## Appendix A. Logical effort of a NAND gate under velocity saturation

### A.1 Premises and conventions

An $n$-input static NAND gate ($n\ge 2$) has $n$ nMOS transistors of equal width in series between output and ground, and $n$ pMOS transistors in parallel between output and the supply $V_{DD}$. The reference inverter has an nMOS of width $W_0$ and a pMOS of width $rW_0$. All channels have length $L$ and oxide capacitance $C_{ox}$ per unit area. Material parameters without a subscript belong to the nMOS; those with subscript $P$ belong to the pMOS, for which voltages and currents are taken as magnitudes. The derivation rests on six premises.

1. **Charge.** Both transistor types have the same threshold magnitude $V_T$, with $0<V_T<V_{DD}$, independent of the source and channel potentials (no body effect). The overdrive is $V=V_{DD}-V_T$. With the gate at $V_{DD}$, the mobile charge per unit area at channel potential $u$ has magnitude $C_{ox}(V-u)$, the gradual-channel form. A transistor that is off carries no current, and there is no series resistance.

2. **Velocity.** Current flows by drift. With mobility $\mu$, critical field $E_c$ and longitudinal field magnitude $E$, the carrier speed is
$$v=\frac{\mu E}{1+E/E_c}\quad (E\le E_c),\qquad v=v_s=\frac{\mu E_c}{2}\quad (E\ge E_c). \tag{A1}$$

3. **Saturation.** Once the field at the drain end reaches $E_c$, a further rise of the drain potential at fixed source and gate potentials leaves the current unchanged.

4. **Capacitance.** A transistor of width $W$ loads its input with $C_{ox}WL$. The output carries a constant load $C_L$ and a constant parasitic capacitance $C_{\rm par}$. The internal nodes of the stack carry no capacitance, and the currents follow the terminal voltages without lag.

5. **Switching.** One input makes a step between the rails while the others stay at $V_{DD}$. The output therefore falls through the whole stack and rises through a single pMOS.

6. **Drive.** The drive of a pull-up or pull-down path is its saturation current. The logical effort $g$ is the capacitance of one input divided by that of an inverter with the same drive in both directions.

### A.2 The single channel

Let $y$ run from source to drain, so that $E=du/dy$. The current $I=WC_{ox}(V-u)v$ is the same at every $y$. Define two quantities with the dimension of voltage,

$$i=\frac{I}{WC_{ox}v_s},\qquad V_c=E_cL .$$

For $E\le E_c$, Eq. (A1) reads $v/v_s=2E/(E_c+E)$, so that $i=2(V-u)E/(E_c+E)$. Solving for the field gives

$$\frac{E_c}{E}=\frac{2(V-u)}{i}-1 . \tag{A2}$$

The right side decreases as $u$ rises. The field therefore grows along the channel and first reaches $E_c$ at the drain end, where it does so when $V-u=i$.

With $E=du/dy$, Eq. (A2) separates into $E_c\,dy=[2(V-u)/i-1]\,du$. Integrating from the source, at potential $u_S$, to the drain, at $u_D$, and multiplying by $i$ yields

$$i\,(V_c+u_D-u_S)=(V-u_S)^2-(V-u_D)^2 . \tag{A3}$$

This holds up to and including the onset of saturation.

### A.3 The series stack

Number the transistors $1,\dots,n$ from ground upward and let $u_j$ be the drain potential of transistor $j$, with $u_0=0$ and $u_n=U$, the output voltage. By premise 4 all of them carry the same current, whichever input switched last. Since their widths are equal, they also share the same $i$.

**Only the top transistor can saturate.** Suppose that transistor $j<n$ were saturated. Its carriers would reach $v_s$ at some potential $u^*\le u_j$, so that $i=V-u^*$. Inside transistor $j+1$ the potential exceeds $u_j$, and $v\le v_s$ there requires $i\le V-u<V-u^*$. The two statements contradict each other, so Eq. (A3) applies to each of the lower $n-1$ transistors.

**Unsaturated stack.** While the top transistor is also unsaturated, Eq. (A3) holds for every $j$:

$$i\,(V_c+u_j-u_{j-1})=(V-u_{j-1})^2-(V-u_j)^2 .$$

In the sum over $j=1,\dots,n$ the internal potentials cancel on both sides. What remains is $i\,(nV_c+U)=V^2-(V-U)^2$, or

$$i(U)=\frac{V^2-(V-U)^2}{nV_c+U}. \tag{A4}$$

This is Eq. (A3) for one grounded-source transistor with $V_c$ replaced by $nV_c$. The stack thus conducts like a single channel of length $nL$.

**Onset of saturation.** The top transistor saturates when $i=V-U$. From Eq. (A4),

$$i(U)-(V-U)=\frac{U(V+nV_c)-nV_cV}{nV_c+U}.$$

This difference is negative at small $U$ and vanishes at

$$U_n=\frac{nV_cV}{V+nV_c},\qquad\text{where}\qquad i_n=V-U_n=\frac{V^2}{V+nV_c}. \tag{A5}$$

For $U>U_n$, premise 3 leaves the current and the internal potentials at their values for $U=U_n$. The drive of a stack of width $W$ is therefore

$$I_n(W)=WC_{ox}v_s\,\frac{V^2}{V+nE_cL}. \tag{A6}$$

Setting $n=1$ gives the single-transistor law, proportional to $WV^2/(V+E_cL)$.

### A.4 Sizing for equal drive

The inverter pulls down with $I_0=I_1(W_0)$. Give each stack transistor the width $kW_0$. The condition $I_n(kW_0)=I_0$ becomes $k/(V+nE_cL)=1/(V+E_cL)$, so that

$$k=\frac{V+nE_cL}{V+E_cL}=1+\frac{n-1}{1+x},\qquad x=\frac{V}{E_cL}. \tag{A7}$$

For every finite $x>0$ the width factor lies strictly between 1 and $n$, and it decreases as $x$ increases.

The inverter's pMOS obeys Eq. (A6) with $n=1$ and its own parameters. Equal rising and falling drive requires $r\,v_{sP}/(V+E_{cP}L)=v_s/(V+E_cL)$, which fixes the equal-drive ratio

$$r=\frac{v_s}{v_{sP}}\,\frac{V+E_{cP}L}{V+E_cL}. \tag{A8}$$

By premise 5 a single pMOS raises the NAND output. Each pMOS of the gate therefore needs the width $rW_0$, the same as in the inverter.

### A.5 Logical effort

Each NAND input drives one nMOS and one pMOS. By premise 4 the input capacitances of the gate and of the inverter are

$$C_{\rm in}=(k+r)\,C_{ox}W_0L,\qquad C_{\rm inv}=(1+r)\,C_{ox}W_0L .$$

The two circuits have equal drive, so premise 6 gives

$$\boxed{\,g_{\rm NAND}=\frac{k+r}{1+r}=1+\frac{n-1}{(1+r)\,(1+V/E_cL)}\,} \tag{A9}$$

The result holds under premises 1–6 and is the same for all $n$ inputs.

To connect it with delay, let $t_0$ be the time in which the drive current moves the output through the half swing $V_h=V_{DD}/2$. With the electrical effort $h=C_L/C_{\rm in}$ and the parasitic delay $p=C_{\rm par}/C_{\rm inv}$,

$$t_0=\frac{(C_L+C_{\rm par})V_h}{I_0}=\tau\,(g_{\rm NAND}\,h+p),$$

$$\tau=\frac{C_{\rm inv}V_h}{I_0}=\frac{(1+r)\,L\,V_h\,(V+E_cL)}{v_sV^2}. \tag{A10}$$

Both $W_0$ and $C_{ox}$ cancel from $\tau$ and from $g_{\rm NAND}$.

Two limits follow by varying $L$ at fixed $n$, voltages and transport parameters.

- **Long channel, $x\to0$.** Equation (A7) gives $k\to n$. Equation (A8) gives $r\to v_sE_{cP}/(v_{sP}E_c)=\mu/\mu_P$. Hence $g_{\rm NAND}\to(n+\mu/\mu_P)/(1+\mu/\mu_P)$, the square-law value.
- **Strong saturation, $x\to\infty$.** Now $k\to1$ and $r\to v_s/v_{sP}$, so $g_{\rm NAND}\to1$. The drive (A6) tends to $WC_{ox}v_sV$, which contains neither $L$ nor $n$, and the stack needs no extra width. Since $k-1=(n-1)/(1+x)$, a width factor close to 1 requires $1+x\gg n-1$.

### A.6 Half-swing time of the stack

The saturation voltage $U_n$ increases with $n$ but stays below $V$. A falling output thus starts with the stack saturated. If $U_n\le V_h$, the stack remains saturated down to $V_h$, and $t_0$ is the half-swing time of the model.

If $U_n>V_h$, the last part of the transition follows Eq. (A4). The derivative $di/dU$ has the sign of $2(V-U)\,nV_c-U^2$. This expression decreases with $U$ and is still positive at $U_n$, where it equals $U_n(V+i_n)$. Hence $i(U)<i_n$ below $U_n$, and the fall takes longer than $t_0$.

Integrating $(C_L+C_{\rm par})\,dU/dt=-I$ gives the half-swing time as $\theta_nt_0$, with

$$\theta_n=\frac{V_{DD}-U_n}{V_h}+\frac{i_n}{V_h}\int_{V_h}^{U_n}\frac{nV_c+U}{V^2-(V-U)^2}\,dU .$$

With $a=\tfrac12(nV_c/V)$, the integrand splits into $a/U+\tfrac12(1+a)/(V-U/2)$, so that

$$\theta_n=\frac{V_{DD}-U_n}{V_h}+\frac{i_n}{V_h}\left[a\ln\frac{U_n}{V_h}+(1+a)\ln\frac{V-V_h/2}{V-U_n/2}\right]. \tag{A11}$$

The factor $\theta_n$ does not depend on the width. Suppose that both inverter transistors remain saturated over the half swing. Matching half-swing times, in place of saturation currents, then requires the stack width $k\theta_nW_0$, and the effort becomes

$$g'_{\rm NAND}=\frac{k\theta_n+r}{1+r}. \tag{A12}$$

For $U_n\le V_h$ we have $\theta_n=1$, and Eqs. (A9) and (A12) coincide. Because $U_n<nE_cL$, this is the case whenever $nE_cL\le V_h$, so the two definitions share the strong-saturation limit of 1.

### A.7 Numerical illustration: NAND4 in 1 μm CMOS at 5 V

Take $n=4$, $L$ = 1 μm and $V_{DD}$ = 5 V. The threshold, mobilities and saturation velocities are assumed parameters of a model process, and the results are those of this model. The assumed threshold $V_T$ = 0.8 V gives $V$ = 4.2 V.

| Quantity | nMOS | pMOS |
|---|---|---|
| Mobility, assumed (cm²/(V s)) | 400 | 200 |
| Saturation velocity, assumed (cm/s) | 8.0 × 10⁶ | 6.0 × 10⁶ |
| Critical field, from Eq. (A1) (V/μm) | 4 | 6 |
| Saturation voltage of one transistor, from Eq. (A5) (V) | 2.05 | 2.47 |

The saturation parameter is $x$ = 1.05. Equations (A7) and (A8) give $k$ = 2.46 and $r$ = 1.66, and Eq. (A9) gives

**$g_{\rm NAND}$ = 1.55.**

The long-channel limit with the same mobilities is 2, so velocity saturation lowers the effort by 22.5 %. A stack of width $4W_0$ would deliver 1.62 times the inverter's drive. The delay unit (A10) is $\tau$ = 38.6 ps, and $t_0$ grows by 59.9 ps per unit of electrical effort.

The effort falls from its square-law value toward 1 as the channel shortens, and gates with different numbers of inputs draw together. The curves show Eq. (A9) for $n=2$, 3 and 4, with $r$ from Eq. (A8) at each $L$ and with $V$ = 4.2 V and the tabulated mobilities and saturation velocities held fixed. The change is steepest where $V/E_cL$ is of order one, so the example at $L$ = 1 μm lies about midway between the two limits.

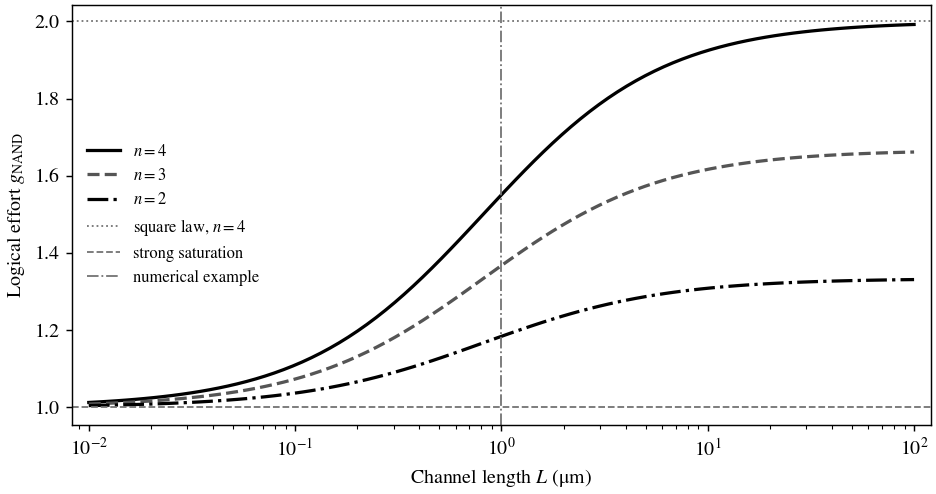

The reduction of the stack to one channel can be checked transistor by transistor. Equation (A5) gives $i_4$ = 0.873 V. With this value, Eq. (A3) applied from ground upward places the internal nodes at 0.497 V, 1.08 V and 1.84 V. The top transistor then has the overdrive $V-u_3$ = 2.36 V. Its own saturation value, $(V-u_3)^2/(V-u_3+V_c)$ = 0.873 V, reproduces $i_4$.

Both single-transistor saturation voltages lie below $V_h$ = 2.5 V, so Eq. (A12) applies. The stack's saturation voltage, $U_4$ = 3.33 V, lies above $V_h$, and Eq. (A11) gives $\theta_4$ = 1.013. Sizing for equal half-swing times therefore gives $g'_{\rm NAND}$ = 1.56, which exceeds the equal-drive value of Eq. (A9) by 0.75 %.